# Comments on the square-root law of competitive grain growth

The statement under comment is this. *In a two-dimensional film of randomly oriented faceted grains, apexes drift sideways at a rate proportional to their tilt, and the tilt spread of the survivors is proportional to their density $n$. Hence $dn/dh\propto -n^3$, the grain size grows as $h^{1/2}$, and the texture narrows as $h^{-1/2}$ about the direction of the fastest apex.*

Each comment takes up one phrase of it, as a problem with its solution. The premises are:

- Point nuclei lie on a straight substrate as a Poisson process with $n_0$ nuclei per unit length. All start to grow at the same time.
- Each grain is a square centred on its nucleus. Its four edges advance along their normals at the same speed $v$.
- The apex is the corner whose direction lies closest to the film normal. Its tilt $\theta$ is measured from the normal in radians, positive towards $+x$. Tilts are independent and uniform on $(-\pi/4,\pi/4)$.
- The growth height $h$ is the distance an apex has travelled from its nucleus, which is the height of an untilted apex.
- A grain is lost when its apex first enters the square of another grain, and the loss is final. Up to Comment 5, a lost grain still counts as a growing square that can bury others.

The grain size is $D=1/n$, the mean spacing of surviving apexes. The texture width is $\sigma$, the root-mean-square tilt of the survivors.

## Comment 1, on "drift sideways at a rate proportional to their tilt"

**Problem.** Show that the apex is the fastest point of the grain. Find its sideways drift and its lag in height behind an untilted apex. Which of the two is larger at small tilt?

**Solution.** Along a ray at angle $\varphi$ to the nearest edge normal, with $|\varphi|\le\pi/4$, the edge lies at distance $vt/\cos\varphi$ from the nucleus. This is greatest at the corner, $\varphi=\pi/4$, so that

$$h=\sqrt2\,vt .$$

An apex that started at $x_0$ is therefore at

$$x=x_0+h\sin\theta,\qquad y=h\cos\theta .$$

The drift per unit height is $dx/dh=\sin\theta$, which tends to $\theta$ at small tilt. The lag is $h(1-\cos\theta)$, and

$$\frac{\text{lag}}{\text{drift}}=\frac{1-\cos\theta}{\sin\theta}=\tan\frac{\theta}{2}.$$

The ratio vanishes with the tilt, so drift is the larger displacement. The lag keeps one role: it decides which of two meeting grains is lost.

## Comment 2, on the word "survivors"

**Problem.** Grain A starts at $x=0$ with tilt $\alpha$, grain B at $x=d>0$ with tilt $\beta$. Which one can bury the other, and at what height does it happen?

**Solution.** The corners of A have heights $\pm h\cos\alpha$ and $\pm h\sin\alpha$. Since $|\alpha|<\pi/4$, the highest is the apex, at $h\cos\alpha$. If $|\beta|<|\alpha|$, the apex of B stands above every point of A and cannot be buried by it. A grain can thus be buried by a less tilted one, and not by a more tilted one.

Now let B be the more tilted grain, $|\beta|>|\alpha|$, and put $\varepsilon=\alpha-\beta$. Relative to A's nucleus, the apex of B has the components

$$X=d\cos\alpha-h\sin\varepsilon,\qquad Y=d\sin\alpha+h\cos\varepsilon$$

across and along A's apex direction. The side corners of A lie no higher than $h/\sqrt2$, and the apex of B lies above that level. So the two edges that meet at A's apex decide the matter, and B is inside when $|X|+Y<h$.

At first B is to the right of A's right-hand edge, where $X+Y>h$. It reaches the line of that edge when $X+Y=h$, that is, at

$$h_*=d\,\frac{\cos\alpha+\sin\alpha}{1+\sin\varepsilon-\cos\varepsilon}.$$

The numerator is positive. The denominator equals $2\sin\frac{\varepsilon}{2}\left(\cos\frac{\varepsilon}{2}+\sin\frac{\varepsilon}{2}\right)$, which for $|\varepsilon|<\pi/2$ has the sign of $\varepsilon$. Apexes that diverge, $\varepsilon<0$, therefore do not meet.

For $\varepsilon>0$ one more check is due: the meeting point must lie on the edge itself and not on its extension beyond the apex, so $X>0$ is needed. Inserting $h_*$ gives

$$X(h_*)=-\,\frac{2d\,\sin\frac{\alpha-\beta}{2}\,\sin\frac{\alpha+\beta}{2}}{1+\sin\varepsilon-\cos\varepsilon}.$$

With $\beta<\alpha$ and $|\beta|>|\alpha|$, the tilt $\beta$ is negative and $\alpha+\beta<0$, so $X(h_*)>0$. The burial takes place. Reflection in the film normal covers the case of B on the left.

When both tilts shrink in a fixed ratio, $h_*\varepsilon/d\to1$. This gives the **small-tilt rule**: apexes move on straight lines $x_0+h\theta$, and where two lines cross, the more tilted grain is lost.

## Comment 3, on "the tilt spread is proportional to their density"

**Problem.** Use the small-tilt rule to find the probability that a grain of tilt $\theta$ survives to height $h$. Derive $n$ and $\sigma$ for large $n_0h$.

**Solution.** Nuclei are spread over position and tilt with the density

$$g=\frac{2n_0}{\pi}$$

per unit length and per radian. Take $\theta>0$. A less tilted grain of tilt $\theta'$, with $-\theta<\theta'<\theta$, buries our grain before height $h$ if it started to the right within a distance $h(\theta-\theta')$. The expected number of such grains is

$$g\,h\int_{-\theta}^{\theta}(\theta-\theta')\,d\theta'=2gh\theta^2 .$$

The nuclei form a Poisson process, so the probability of finding none is

$$S(\theta,h)=e^{-2gh\theta^2}.$$

By symmetry this holds for $\theta<0$ too. The density of survivors is $g$ times the integral of $S$ over the tilts:

$$n=g\int_{-\pi/4}^{\pi/4}e^{-2gh\theta^2}d\theta=\sqrt{\frac{n_0}{h}}\;\operatorname{erf}\!\left(\frac{\sqrt{\pi n_0h}}{2}\right).$$

The error function tends to 1 for large $n_0h$. In this limit

$$n=\sqrt{\frac{n_0}{h}},\qquad \sigma=\frac{1}{2\sqrt{gh}}=\sqrt{\frac{\pi}{8n_0h}} .$$

Eliminating $h$ gives

$$n=\sqrt{2\pi}\,g\,\sigma .$$

This is the proportionality in question. Its origin is that $S(0,h)=1$: at zero tilt the density of grains per radian keeps its initial value $g$. The surviving population is a peak of fixed height $g$ and shrinking width, so its area $n$ follows its width.

The survival probability $S(\theta,h)$ is plotted against tilt for three values of $n_0h$, each four times the one before. All three curves reach the same height at zero tilt, and each fourfold increase in $h$ at fixed $n_0$ halves the width of the peak.

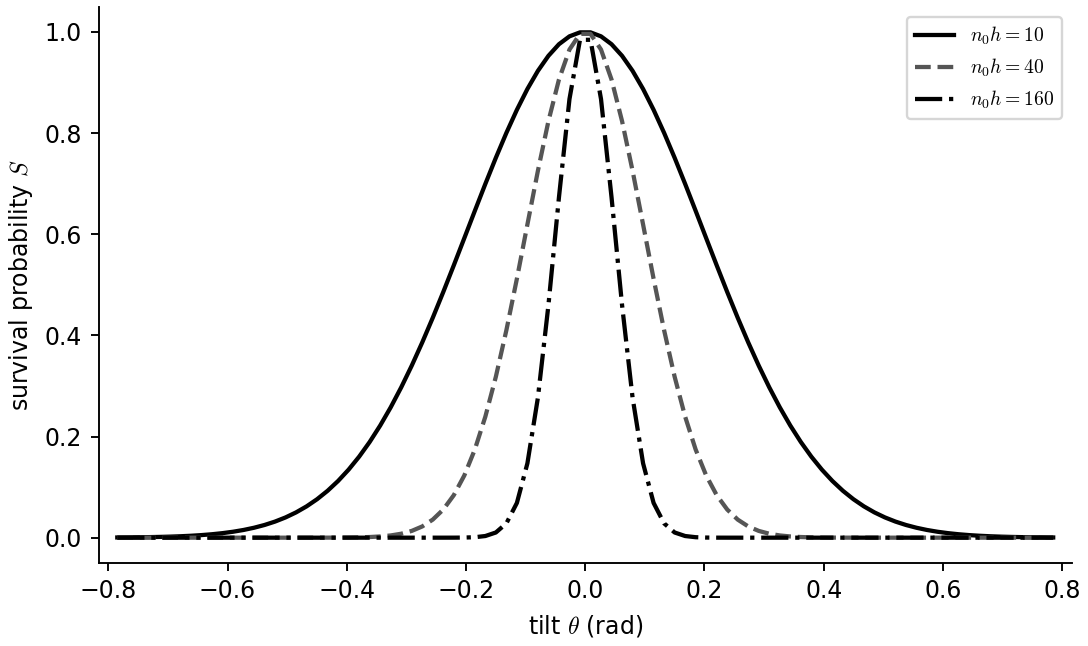

## Comment 4, on "hence $dn/dh\propto-n^3$"

**Problem.** Obtain the rate law from a meeting argument and integrate it from a height $h_1$ at which the density is $n_1$. Fix its constant by Comment 3. What would happen if the texture did not sharpen?

**Solution.** Neighbouring survivors are a distance of order $1/n$ apart, and their lines approach at a rate of order $\sigma$ per unit height. Each survivor is then lost at a rate of order $n\sigma$, and

$$\frac{dn}{dh}=-c\,n^2\sigma ,$$

with $c$ a pure number, taken as independent of $h$. With $\sigma=bn$ this becomes $dn/dh=-cb\,n^3$. One factor $n$ counts the survivors, one comes from their spacing, and the third from their tilts. Integration gives

$$\frac1{n^2}=\frac1{n_1^2}+2cb\,(h-h_1),\qquad\text{or}\qquad D^2=D_1^2+2cb\,(h-h_1).$$

For $h\gg h_1$ and $D\gg D_1$ this is $D\propto h^{1/2}$, and $\sigma=b/D\propto h^{-1/2}$.

Comment 3 supplies the constants. Differentiating $n=\sqrt{n_0/h}$ gives

$$\frac{dn}{dh}=-\frac{n}{2h}=-\frac{n^3}{2n_0}.$$

So $2cb=1/n_0$. With $b=\sqrt{\pi/8}/n_0$ this means $c=\sqrt{2/\pi}$, which is indeed free of $h$.

If $\sigma$ stayed constant instead, the first rate equation would integrate to

$$D=D_1+c\,\sigma\,(h-h_1),$$

a linear law. The square root thus records the sharpening of the texture: the survivors approach one another ever more slowly.

## Comment 5, on grains that are already buried

**Problem.** The count in Comment 3 lets a lost grain bury others. Suppose instead that a grain can bury others only until it is lost itself. What remains of the exponents and of the prefactor?

**Solution.** Keep the small-tilt rule and change the units of length and tilt separately:

$$x=\lambda x',\qquad \theta=\mu\theta',\qquad h=\frac{\lambda}{\mu}\,h' .$$

Lines that cross still cross, and the less tilted grain remains the less tilted one. The order of the meetings is kept as well, so the new rule is unaffected. The density of nuclei per length and tilt becomes $g'=\lambda\mu g$. The choice

$$\lambda=\sqrt{\frac hg},\qquad \mu=\frac1{\sqrt{gh}}$$

makes $g'=1$ and $h'=1$. The one parameter left is the limit $\pi/4$ of the tilts, which becomes $\frac{\pi}{4}\sqrt{gh}$. Therefore

$$n=\sqrt{\frac gh}\;F\!\left(\tfrac{\pi}{4}\sqrt{gh}\right),\qquad \sigma=\frac{1}{\sqrt{gh}}\;G\!\left(\tfrac{\pi}{4}\sqrt{gh}\right).$$

If $F$ and $G$ tend to finite nonzero limits $F_\infty$ and $G_\infty$ for large argument, then $n\propto h^{-1/2}$ and $\sigma\propto h^{-1/2}$ under the new rule too, and

$$\frac{dn}{dh}=-\frac{n^3}{2F_\infty^2\,g}.$$

The count of Comment 3 has $F_\infty=\sqrt{\pi/2}$ and $G_\infty=\frac12$.

The two rules can also be compared grain by grain. A grain lost under the new rule was buried by a less tilted one. That same grain, on the same straight line, also buries it under the old rule. Every survivor of the old rule is thus a survivor of the new one. The new rule leaves at least as many grains, and the spacing $D$ of the old rule is an upper bound for the new one.

## Comment 6, on using the law for a 3C-SiC coating

**Problem.** A polycrystalline coating of 3C-SiC, the cubic polytype, is represented by the two-dimensional model. It is assumed that all grains share a $[001]$ axis perpendicular to the section and that their edges are $\{100\}$ facets of equal speed. The nucleus spacing is assumed to be $1/n_0=$ 40 nm, and the coating is grown to $h=$ 10 µm. Find the texture axis, the grain size at the top and the texture width. Check the small-tilt rule against the full geometry. How thick must the coating be for a grain size of 1000 nm?

**Solution.** *Axis.* The corners of a square with $\{100\}$ edges point along $\langle110\rangle$. By Comment 1 this is the fastest direction, so the model coating acquires a $\langle110\rangle$ texture along its normal.

*Grain size and texture width.* With $n_0h=$ 250, Comment 3 gives

$$D=\sqrt{\frac{h}{n_0}},$$

the geometric mean of nucleus spacing and height. This is 632 nm. A fraction $n/n_0=$ 0.0632 of the nuclei still has an apex at the surface. The width is $\sigma=$ 0.0396 rad, or 2.27°. The tilt distribution $S$ is Gaussian, so its full width at half maximum is $2\sqrt{2\ln2}\,\sigma=$ 5.35°.

The development with height in the same model is:

| $h$ (µm) | $D$ (nm) | $\sigma$ (degrees) |
|---|---|---|
| 1.0 | 200 | 7.18 |
| 10 | 632 | 2.27 |
| 40 | 1260 | 1.14 |

From the second row to the third, the height grows fourfold, the grain size doubles and the width halves.

*Full geometry.* Comment 2 gives the starting distance within which a grain of tilt $\theta'$ buries one of tilt $\theta>0$ before height $h$. After reflection, so that the burying grain stands on the right, this distance is

$$d_{\max}=h\,\frac{1+\sin(\theta-\theta')-\cos(\theta-\theta')}{\cos\theta'-\sin\theta'} .$$

It replaces $h(\theta-\theta')$ in the count of Comment 3:

$$n_{\rm full}=2g\int_0^{\pi/4}\exp\!\left(-g\int_{-\theta}^{\theta}d_{\max}\,d\theta'\right)d\theta .$$

Numerical integration gives a spacing $1/n_{\rm full}=$ 639 nm. It exceeds the small-tilt value by 1.0 percent. The comparison of rules in Comment 5 holds for the full geometry as well, since it uses the unchanged straight motion of the burying grain. If lost grains stop burying others, $1/n_{\rm full}$ is therefore an upper bound on the spacing.

*Thickness for a given grain size.* Solving $D=\sqrt{h/n_0}$ for the height gives $h=n_0D^2$. A grain size of 1000 nm requires 25.0 µm in this model. Since $h\propto n_0$ at fixed $D$, halving the nucleus density halves the thickness required.